Hückel's 4n+2 rule and the π energy of a regular ring

A regular ring has one lowest π level followed by degenerate pairs. This pattern fixes the electron counts that give a closed shell, and it allows the π energy to be summed in closed form. Both results are derived below and then applied to the cyclopentadienyl anion and cation.

1. Premises and conventions

(a) The ring has N ≥ 3 equivalent atoms, numbered r = 0, 1, …, N−1. Each contributes one p orbital φ_r perpendicular to the ring plane. The φ_r are taken as orthonormal.

(b) The one-electron Hamiltonian h has the matrix elements

   ⟨φ_r|h|φ_r⟩ = α,
   ⟨φ_r|h|φ_s⟩ = β if r and s are neighbours, and 0 for other pairs r ≠ s.

All neighbour elements are equal, and β < 0.

(c) The π energy E is the sum of the orbital energies of the M π electrons. Each spatial orbital holds at most two electrons, and the ground state fills the orbitals from the lowest energy upwards.

Orbital energies are written ε = α + xβ. Since β is negative, a larger x means a lower energy. The abbreviation θ = π/N is used throughout.

A closed shell is a ground-state filling with M > 0 in which every energy level, with all its degenerate orbitals, is either full or empty.

2. The orbital energies

Write an orbital as ψ = Σ_r c_r φ_r. Projecting hψ = εψ on φ_r gives

   α c_r + β (c_(r−1) + c_(r+1)) = ε c_r.

Subtracting α c_r and dividing by β leaves

   c_(r−1) + c_(r+1) = x c_r,   with c_(r+N) = c_r.

The second condition states that the ring closes on itself. Try

   c_r = N^(−1/2) exp(2πikr/N).

Ring closure requires exp(2πik) = 1, so k is an integer. Inserting the trial form gives

   c_(r−1) + c_(r+1) = [exp(−2πik/N) + exp(2πik/N)] c_r = 2 cos(2πk/N) c_r.

Hence

   x_k = 2 cos(2πk/N) = 2 cos(2kθ).   (1)

The values k and k+N give the same coefficients, so there are N different labels. They may be chosen as the integers in −N/2 < k ≤ N/2.

These N orbitals form a complete set. The overlap of orbitals k and k′ is

   (1/N) Σ_r q^r,   with q = exp(2πi(k′−k)/N).

For k = k′ every term is 1 and the overlap is 1. For two different labels in the chosen range q ≠ 1, while q^N = 1, and the geometric sum (1 − q^N)/(1 − q) vanishes. N orthonormal vectors span the N-dimensional orbital space, so equation (1) gives all the levels.

3. The level pattern and the electron count

The cosine falls strictly between 0 and π. Thus x_k falls, and the energy rises, as |k| grows from 0 to its largest value. The levels in order of energy are:

• k = 0: one orbital, x = 2.
• k = ±1, ±2, … with |k| < N/2: pairs of degenerate orbitals.
• k = N/2, present if N is even: one orbital, x = −2.

Fill the levels completely up to |k| = n, where n < N/2. This takes 2n+1 orbitals, and therefore

   M = 2(2n+1) = 4n+2,   n = 0, 1, 2, …   (2)

If N is odd, the largest n is (N−1)/2. It gives M = 2N, the completely filled ring, so equation (2) lists every closed shell.

If N is even, the largest n is N/2 − 1, which gives M = 2N − 2. One further closed shell arises when the single top orbital is filled too. Its electron count is M = 2N = 4(N/2), a multiple of four.

The rule, with its condition, is therefore:

   For 0 < M < 2N, a regular ring has a closed shell if and only if M = 4n+2.

For M = 4n in this range, the levels up to |k| = n−1 hold 4n−2 electrons. The remaining two enter the pair k = ±n, which has room for four. Two electrons can be placed in these four spin orbitals in 4·3/2 = 6 ways, and all six have the same energy under premise (c). An odd M cannot fill every occupied orbital with two electrons, so it gives an open shell as well.

A neutral ring has one π electron per atom, M = N. It has a closed shell if and only if N = 4n+2.

4. Summing the occupied levels

The sum needed is

   D_m = Σ cos(2kθ),   k from −m to m.

Multiply each term by 2 sin θ and use the product formula

   2 sin θ cos(2kθ) = sin((2k+1)θ) − sin((2k−1)θ).

On summation over k, neighbouring terms cancel. The first part at k = m and the second part at k = −m remain:

   2 sin θ · D_m = sin((2m+1)θ) − sin(−(2m+1)θ) = 2 sin((2m+1)θ).

Since sin θ ≠ 0,

   D_m = sin((2m+1)θ)/sin θ.   (3)

Closed shell, M = 4n+2. Every orbital with |k| ≤ n holds two electrons of energy α + 2β cos(2kθ). Thus E = Mα + 4β D_n. With 2n+1 = M/2,

   E = Mα + 4β sin(Mθ/2)/sin θ.   (4)

Half-filled pair, M = 4n with 0 < M < 2N. The filled orbitals contribute 4β D_(n−1), and the two electrons in the pair k = ±n contribute 2·2β cos(2nθ):

   E − Mα = (4β/sin θ) [sin((2n−1)θ) + sin θ cos(2nθ)].

Expand the first sine:

   sin((2n−1)θ) = sin(2nθ) cos θ − cos(2nθ) sin θ.

Its second term cancels the contribution of the pair. With 2n = M/2,

   E = Mα + 4β sin(Mθ/2) cot θ.   (5)

Equations (4) and (5) differ by the factor cos θ, which appears when the highest occupied pair is half filled.

5. Neutral even rings

Set M = N. Then Mθ/2 = π/2 and sin(Mθ/2) = 1, so

   N = 4n+2:   E − Nα = 4β/sin(π/N),   (6)
   N = 4n:     E − Nα = 4β cot(π/N).   (7)

Equation (6) gives 8β for N = 6, because sin(π/6) = 1/2. Equation (7) gives 4β for N = 4, because cot(π/4) = 1.

For the energy per atom, replace 1/N by θ/π:

   N = 4n+2:   (E − Nα)/(Nβ) = (4/π) · θ/sin θ,
   N = 4n:     (E − Nα)/(Nβ) = (4/π) · θ/tan θ.

As N → ∞, θ → 0 and both θ/sin θ and θ/tan θ tend to 1. Both series therefore have the limit

   (E − Nα)/N → (4/π)β = 1.273 β.

They approach it from opposite sides. For 0 < θ < π/2, sin θ < θ < tan θ. Hence θ/sin θ > 1 and θ/tan θ < 1. Since β < 0, each neutral 4n+2 ring lies below the limiting energy per atom, and each neutral 4n ring lies above it.

N, the number of atoms in the neutral ring, runs along the horizontal axis of the figure, and the vertical axis shows (E − Nα)/(Nβ) with M = N, so that a higher point means a lower energy per atom. The markers are the actual even rings, and the curves continue equations (6) and (7), divided by Nβ, between them. The 4n+2 series descends to the limit 4/π, while the 4n series rises to it.

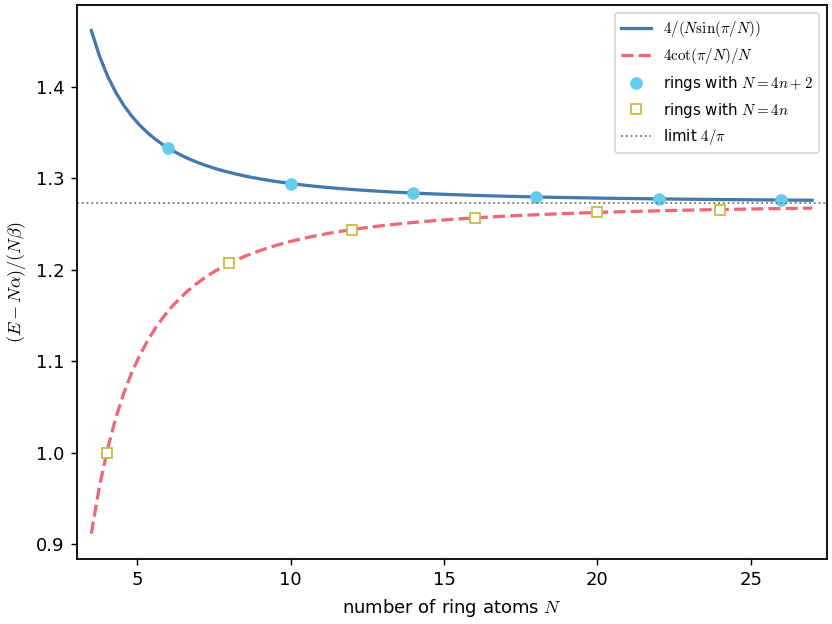

6. Populations and bond orders of a closed shell

Define the density matrix P_rs as the sum of c_r c_s* over the occupied orbitals, each counted twice. For M = 4n+2,

   P_rs = (2/N) Σ exp(2πik(r−s)/N),   k from −n to n.

The diagonal element is the π population of an atom:

   P_rr = 2(2n+1)/N = M/N.

For neighbours, the terms k and −k combine into cosines. The π bond order is

   p = (2/N) D_n = (2/N) sin(Mθ/2)/sin θ.   (8)

Neither result depends on r. A closed-shell ring thus has equal populations on all atoms and equal bond orders in all bonds. The energy follows again from these quantities: N atoms contribute N·α·M/N, and N bonds contribute 2Nβp, so E = Mα + 2Nβp. Inserting equation (8) returns equation (4).

7. Illustration: cyclopentadienyl anion and cation

Model. Both ions are treated as regular pentagons, N = 5, with the same α and β. The anion has M = 6 π electrons and the cation has M = 4. The magnitude of the neighbour element is an assumed parameter, |β| = 2.5 eV. The energies in eV below are results of this model.

Levels. Let x₁ = 2 cos(2π/5) and x₂ = 2 cos(4π/5). The diagonal of the matrix with elements x is zero, so its eigenvalues sum to zero:

   2 + 2x₁ + 2x₂ = 0.

The double-angle formula gives x₂ = x₁² − 2. Together these equations yield

   x₁² + x₁ − 1 = 0.

Because 2π/5 < π/2, x₁ is the positive root:

   x₁ = (√5 − 1)/2 = 0.6180,
   x₂ = −(√5 + 1)/2 = −1.618.

Shells. The anion fills k = 0 and k = ±1, which is the closed shell with n = 1. The cation fills k = 0 and leaves two electrons in the pair k = ±1. The gap between the highest filled and lowest empty levels of the anion is

   (x₁ − x₂)|β| = √5 |β| = 5.59 eV.

In the cation, an electron can move between the orbitals k = 1 and k = −1 without a change of orbital energy.

π energies. Equation (4) with M = 6 and equation (5) with M = 4 give

   anion:   E − 6α = 4β sin(3π/5)/sin(π/5) = (2 + 2√5)β = 6.472 β,
   cation:  E − 4α = 4β sin(2π/5) cot(π/5) = (3 + √5)β = 5.236 β.

The forms with √5 also follow by direct addition: 2·2 + 4x₁ for the anion and 2·2 + 2x₁ for the cation. Equation (8) gives the anion a bond order of 0.647 in each of its five bonds and a π population of 6/5 on each atom.

Effect of closing the ring. The two totals contain different multiples of α. A comparison free of α keeps M fixed and sets one neighbour element of the ring to zero. This leaves an open chain of five orbitals with the same α and β.

Number the chain atoms s = 1 to 5. The coefficients c_s = sin(πjs/6), with j = 1 to 5, vanish at s = 0 and s = 6, as the open ends require. They satisfy

   c_(s−1) + c_(s+1) = 2 cos(πj/6) c_s.

The chain levels are therefore x = √3, 1, 0, −1, −√3. These are five different eigenvalues of a five-dimensional matrix, so the list is complete.

Four electrons fill the levels √3 and 1. Two more enter x = 0 and add nothing to the β part. For both electron counts,

   E(chain) − Mα = (2 + 2√3)β = 5.464 β.

Subtracting this from the ring energies gives the change on closing the ring:

   anion:   E(ring) − E(chain) = (2√5 − 2√3)β = −2.52 eV,
   cation:  E(ring) − E(chain) = (1 + √5 − 2√3)β = 0.570 eV.

The signs do not depend on the assumed |β|. For the anion, √5 > √3 makes the bracket positive. For the cation, (1 + √5)² = 6 + 2√5 is less than (2√3)² = 12, because √5 < 3, and the bracket is negative. With β < 0, cyclic coupling lowers the π energy of the six-electron anion and raises that of the four-electron cation.